A polarimeter measures the birefringence $|\Delta n|$ of a ferroelectric plate, and a capacitance bridge measures its static susceptibility $\chi$ along the polarisation $P$. Both readings are taken on one stress-free domain with compensated end charges. The data sheet comes from a mean-field model of a second-order crystal with rough perovskite parameters. Its energy density is

$$G=-\tfrac12\alpha_0\tau P^2+\tfrac14\beta P^4+\tfrac16\gamma P^6,\qquad \tau=T_c-T .$$

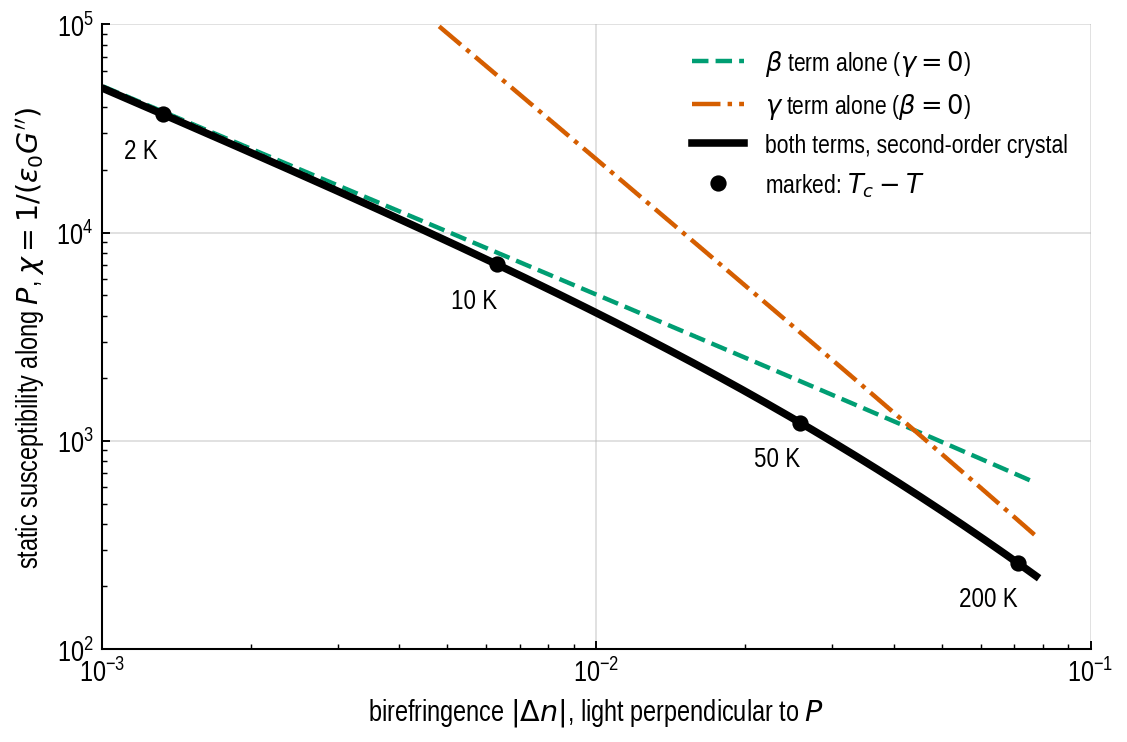

**Given.** To leading order $|\Delta n|=|K|P^2$, with $|K|=0.90\ \mathrm{m^4/C^2}$. The Curie constant is $C=1/(\varepsilon_0\alpha_0)=1.5\times10^5$ K.

**Find** $\beta$, $\gamma$ and the temperature at which the two terms stiffen the crystal equally.

**1. Locate the state.** At equilibrium the temperature drops out of the curvature:

$$\frac{1}{\varepsilon_0\chi}=G''=2\beta P^2+4\gamma P^4 .$$

Each coloured line keeps one term, so equal stiffening is where they cross: $|\Delta n|\approx0.044$, $\chi_\beta=\chi_\gamma\approx1.1\times10^3$. Inverse susceptibilities add, so the bridge should read half that height. Check this on the black curve directly below the crossing.

**2. Turn optics into polarisation.**

$$P^2\approx\frac{0.044}{0.90}=0.049\ \mathrm{C^2/m^4}.$$

**3. Extract the coefficients.** From the teal line,

$$\beta=\frac{1}{2\varepsilon_0\chi_\beta P^2}\approx1.0\times10^9\ \mathrm{V\,m^5/C^3}.$$

Equal terms require $2\beta P^2=4\gamma P^4$, hence

$$\gamma=\frac{\beta}{2P^2}\approx1.0\times10^{10}\ \mathrm{V\,m^9/C^5}.$$

**4. Recover the temperature.** Equilibrium gives $\alpha_0\tau=\beta P^2+\gamma P^4=\tfrac32\beta P^2$ here. Since $\beta P^2=1/(2\varepsilon_0\chi_\beta)$,

$$\tau=\frac{3C}{4\chi_\beta}\approx1.0\times10^2\ \mathrm{K}.$$

The marked temperatures on either side of your black-curve reading should bracket this result.

**Result.** The optical reading supplies $P^2$ and the electrical one supplies the stiffness at that $P^2$. Along the black curve, paired readings can therefore determine $\beta$ and $\gamma$ without a thermometer, provided $K$ is known.